# How do an underlap and the spacer permittivity enter the natural-length model of a nanosheet transistor?

**Question.** In a double-gated silicon sheet, the potential disturbance from source and drain decays under the gate as $e^{-x/\lambda}$. Now I leave an undoped length $L_u$ between each gate edge and the doped region, with an air spacer beside the gate. The gate sidewall still acts on this underlap through its fringe field. By what factor does the underlap reduce the source and drain amplitudes, how does the spacer permittivity enter, and what remains if there is no fringe field at all?

---

## Answer

For a gate long compared with $\lambda$, both amplitudes are divided by

$$D_+=\cosh\frac{L_u}{\lambda_u}+\frac{\lambda_u}{\lambda}\sinh\frac{L_u}{\lambda_u},$$

where $\lambda_u$ is the natural length set by the fringe capacitance. Without a fringe field, $D_+$ becomes $1+L_u/\lambda$. The derivation below also gives the amplitudes for a gate of finite length.

### Premises and conventions

Permittivities $\varepsilon$ are absolute (SI), capacitances are per unit area, and potentials are electrostatic potentials in volts.

1. The sheet has thickness $t_s$ and is so wide that nothing varies along its width. Identical gates lie above and below it, over $0<x<L$. The underlaps occupy $-L_u<x<0$ and $L<x<L+L_u$. The doped source and drain fix the potential at the two outer ends.
2. The body is undoped and the device is in subthreshold, with mobile charge neglected. The potential in the silicon then obeys Laplace's equation.
3. The sheet is treated as thin: the potential at its surfaces is set equal to its average over the thickness, $\varphi(x)$.
4. There is no charge in the insulators or at the interfaces. The gate bottom and the sidewall are one metal with the effective potential $\varphi_G=V_G-V_{FB}$.
5. Under the gate, each face has the parallel-plate capacitance $C_{ox}=\varepsilon_{ox}/t_{ox}$.
6. Beside the gate, the spacer touches the silicon and fills the whole quadrant between the silicon surface and a flat, semi-infinite sidewall. The sidewall starts at height $t_{ox}$. No flux crosses the vertical edge of the gate oxide. The local fringe capacitance is computed with the silicon surface at one potential and then applied with the local $\varphi(x)$.
7. The piecewise model replaces the position-dependent fringe capacitance by its mean over the underlap.

### Step 1: the balance equation of the sheet

Let $y$ run from $-t_s/2$ to $t_s/2$ across the sheet, and let $\phi(x,y)$ be the potential before averaging. Averaging Laplace's equation over the thickness gives

$$\frac{d^2\varphi}{dx^2}+\frac{1}{t_s}\left[\frac{\partial\phi}{\partial y}\right]_{-t_s/2}^{t_s/2}=0 .$$

If a face has capacitance $C$ to the gate, the displacement leaving the silicon there is $C(\varphi-\varphi_G)$. Continuity of the normal displacement therefore requires

$$\frac{\partial\phi}{\partial y}\bigg|_{\pm t_s/2}=\mp\frac{C}{\varepsilon_s}(\varphi-\varphi_G).$$

The two faces contribute equally. With $\psi=\varphi-\varphi_G$, the deviation from the gate-imposed potential,

$$\frac{d^2\psi}{dx^2}=\frac{\psi}{\ell^2},\qquad \ell^2=\frac{\varepsilon_s t_s}{2C}. \tag{1}$$

Under the gate $C=C_{ox}$, so

$$\lambda^2=\frac{\varepsilon_s t_s t_{ox}}{2\varepsilon_{ox}}. \tag{2}$$

By premise 4 the same $\varphi_G$ enters in the underlap, so $\psi$ has the same meaning there. The right-hand side of (1) stays bounded at a gate edge. Integrating (1) across the edge therefore shows that $\psi'$ is continuous, and so is $\psi$.

### Step 2: the fringe capacitance of the sidewall

Let $s\ge 0$ be the distance from the gate edge into the underlap and $\eta\ge 0$ the height above the silicon surface. Introduce $u$ and $v$ by

$$s+i\eta=t_{ox}\sinh(u+iv),$$

that is,

$$s=t_{ox}\sinh u\cos v,\qquad \eta=t_{ox}\cosh u\sin v .$$

The strip $u\ge0$, $0\le v\le\pi/2$ covers the quadrant, and its borders are the physical ones:

- $v=0$ gives $\eta=0$, the silicon surface.
- $v=\pi/2$ gives $s=0$ and $\eta=t_{ox}\cosh u\ge t_{ox}$, the gate sidewall.
- $u=0$ gives $s=0$ and $0\le\eta\le t_{ox}$, the edge of the gate oxide.

As the imaginary part of an analytic function of $s+i\eta$, $v$ is harmonic. The potential in the spacer is therefore

$$\Phi=\varphi+(\varphi_G-\varphi)\frac{2v}{\pi}.$$

It takes the right values on both conductors. It does not depend on $u$, and the map preserves angles, so no flux crosses the line $u=0$.

At $v=0$ we have $\partial s/\partial v=0$ and $\partial\eta/\partial v=t_{ox}\cosh u$. A small step in $v$ is thus a purely vertical step, and

$$\frac{\partial v}{\partial\eta}\bigg|_{\eta=0}=\frac{1}{t_{ox}\cosh u}=\frac{1}{\sqrt{s^2+t_{ox}^2}} .$$

Multiplying the potential gradient by $\varepsilon_{sp}$ and dividing by $\varphi_G-\varphi$ gives

$$C_{fr}(s)=\frac{2\varepsilon_{sp}}{\pi\sqrt{s^2+t_{ox}^2}}. \tag{3}$$

For $s\gg t_{ox}$ this tends to $\varepsilon_{sp}/(\pi s/2)$, the permittivity divided by the length of a quarter circle of radius $s$.

### Step 3: the natural length of the underlap

The mean of (3) over the underlap is

$$\bar C_{fr}=\frac{1}{L_u}\int_0^{L_u}C_{fr}(s)\,ds=\frac{2\varepsilon_{sp}}{\pi L_u}\,\operatorname{arsinh}\frac{L_u}{t_{ox}} .$$

Putting $C=\bar C_{fr}$ into (1) gives

$$\lambda_u^2=\frac{\pi\,\varepsilon_s t_s L_u}{4\,\varepsilon_{sp}\operatorname{arsinh}(L_u/t_{ox})}. \tag{4}$$

At fixed geometry $\lambda_u\propto\varepsilon_{sp}^{-1/2}$, so a spacer of lower permittivity has a longer natural length.

### Step 4: crossing the underlap

Under the gate, write the general solution of (1) as

$$\psi(x)=a\,e^{-x/\lambda}+b\,e^{-(L-x)/\lambda}. \tag{5}$$

Here $a$ is the source amplitude and $b$ the drain amplitude. Each belongs to the term that decays away from its own end.

In the source underlap $s=-x$. The solution with given value and slope at the gate edge is

$$\psi(s)=\psi(0)\cosh\frac{s}{\lambda_u}+\lambda_u\frac{d\psi}{ds}\bigg|_0\sinh\frac{s}{\lambda_u}.$$

The source term of (5) has the value $a$ and the slope $d\psi/ds=+a/\lambda$ at the edge. The drain term has the value $b\theta$ and the slope $-b\theta/\lambda$, where $\theta=e^{-L/\lambda}$. Define

$$D_\pm=\cosh\frac{L_u}{\lambda_u}\pm\frac{\lambda_u}{\lambda}\sinh\frac{L_u}{\lambda_u}. \tag{6}$$

Let $V_S$ and $V_D$ be the values of $\psi$ at the outer ends of the source and drain underlaps. Setting $s=L_u$, and repeating the argument at the drain by mirror symmetry, gives

$$V_S=D_+a+\theta D_-b,\qquad V_D=D_+b+\theta D_-a .$$

Solving this pair yields

$$a=\frac{D_+V_S-\theta D_-V_D}{D_+^2-\theta^2D_-^2},\qquad b=\frac{D_+V_D-\theta D_-V_S}{D_+^2-\theta^2D_-^2}. \tag{7}$$

The denominator is positive because $|D_-|<D_+$ and $\theta<1$.

### Step 5: the reduction factor

For $L\gg\lambda$, $\theta\to0$ at fixed $V_S$ and $V_D$, and the two ends decouple:

$$\boxed{\;\frac{a}{V_S}=\frac{b}{V_D}=\frac{1}{\cosh(L_u/\lambda_u)+(\lambda_u/\lambda)\sinh(L_u/\lambda_u)}\;} \tag{8}$$

Without an underlap $D_+=1$, and the amplitudes equal the end values. If $\lambda_u=\lambda$, then $D_+=e^{L_u/\lambda}$: the underlap screens like an equal length of gated channel.

### Step 6: the role of the spacer permittivity

Expanding the hyperbolic functions in (6) gives

$$D_+=\sum_{n=0}^{\infty}\left(\frac{L_u}{\lambda_u}\right)^{2n}\left[\frac{1}{(2n)!}+\frac{L_u}{\lambda}\frac{1}{(2n+1)!}\right]. \tag{9}$$

Every coefficient is positive, and by (4) $1/\lambda_u^2$ is proportional to $\varepsilon_{sp}$. Hence $D_+$ grows with $\varepsilon_{sp}$: at equal geometry, a spacer of lower permittivity lets a larger part of the source and drain disturbance reach the gate edge.

The limit of no fringe field is $\varepsilon_{sp}\to0$, or $\lambda_u\to\infty$. The $n=0$ term alone survives:

$$D_+\to1+\frac{L_u}{\lambda}. \tag{10}$$

In this limit $\psi$ is a straight line across the underlap, and its slope is fixed by the decay under the gate. An air spacer does not reach the limit, because its permittivity is positive. Its first correction is the $n=1$ term,

$$\frac{L_u^2}{2\lambda_u^2}\left(1+\frac{L_u}{3\lambda}\right).$$

### Step 7: what the averaging can change

Keep the full $C_{fr}(s)$ for a moment and set $k(s)=2C_{fr}(s)/(\varepsilon_st_s)$. For a long gate, let $f(s)=\psi(s)/a$. Then $f''=kf$ with $f(0)=1$ and $f'(0)=1/\lambda$. Integrating twice,

$$f(s)=1+\frac{s}{\lambda}+\int_0^s(s-s')\,k(s')f(s')\,ds' .$$

The position-resolved reduction factor is $1/f(L_u)$. Solving by iteration produces non-negative terms, none of which decreases when $k$ is raised anywhere. So $f(L_u)$ lies between the values of $D_+$ computed with the smallest fringe capacitance, $C_{fr}(L_u)$, and the largest, $C_{fr}(0)$. The mean capacitance lies between these two, so the piecewise $D_+$ falls in the same interval.

### Step 8: the effect on the barrier

Take $V_S,V_D>0$, as in an n-channel device in subthreshold, and let $a,b>0$. The product of the two terms in (5) is $ab\,\theta$, independent of $x$. Their sum is therefore smallest where they are equal:

$$\psi_{min}=2\sqrt{ab}\;e^{-L/(2\lambda)},\qquad x_{min}=\frac L2+\frac\lambda2\ln\frac ab, \tag{11}$$

provided $0<x_{min}<L$. This is also the minimum over the whole sheet. Indeed, $\psi$ cannot have a negative interior minimum, since (1) would give $\psi''<0$ there. So $\psi\ge0$, the curve is convex, and a stationary point is its lowest point.

The electron barrier seen from the source is $q(V_S-\psi_{min})$, with $q$ the elementary charge. For $\theta\to0$, (8) turns (11) into

$$\psi_{min}\to\frac{2\sqrt{V_SV_D}}{D_+}\,e^{-L/(2\lambda)} .$$

The underlap thus divides the barrier lowering $q\psi_{min}$ by the same $D_+$.

### Numerical illustration: a silicon nanosheet with an air spacer

Take $t_s=$ 5 nm, $t_{ox}=$ 1 nm, $L=$ 12 nm and $L_u=$ 5 nm. The compiled relative permittivity of silicon is 11.7 at 300 K (Ioffe Institute). The gate oxide has an assumed relative permittivity of 3.9, and the air spacer an assumed value of 1. The end values are $V_S=$ 0.45 V and, with 0.6 V between drain and source, $V_D=$ 1.05 V.

Equation (2) gives $\lambda=$ 2.74 nm and (4) gives $\lambda_u=$ 9.97 nm. From (6),

- $D_+=$ 3.03, so the long-gate factor (8) is 0.330;
- without any fringe field, (10) gives $D_+=$ 2.83, a factor of 0.354;
- the interval of Step 7 for the position-resolved fringe runs from 2.91 to 3.28;
- a solid spacer with an assumed relative permittivity of 7 would give $D_+=$ 4.43.

In this model the air spacer screens more than no fringe field and less than the solid spacer.

The divisor $D_+$ is plotted against the underlap length $L_u$ for the two spacers and for no fringe field, with $t_s=$ 5 nm, $t_{ox}=$ 1 nm and the relative permittivities given above held fixed. Without a fringe field it follows the straight line (10). Both spacers lift it above this line by an amount that grows with $L_u$, the air spacer slightly and the solid spacer much more.

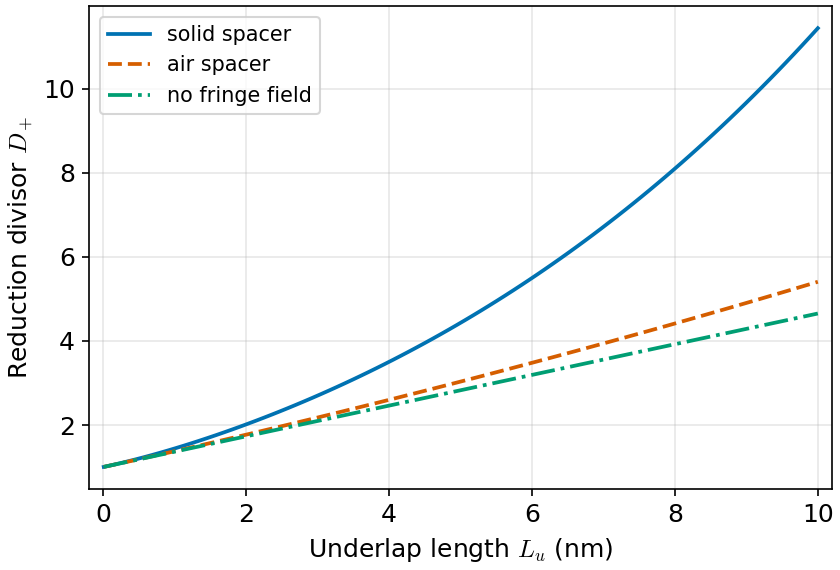

For the finite gate, $\theta=$ 0.0125, and (7) gives $a=$ 0.150 V and $b=$ 0.347 V. The source amplitude exceeds the long-gate value $V_S/D_+$ by 0.75 percent. From (11), the minimum lies at $x_{min}=$ 4.85 nm, under the gate, with $\psi_{min}=$ 50.9 mV. With the doped regions moved up to the gate edges ($L_u=0$) and the same end values, it would be 151 mV. The underlap with its air spacer therefore cuts the barrier lowering by a factor of 2.97.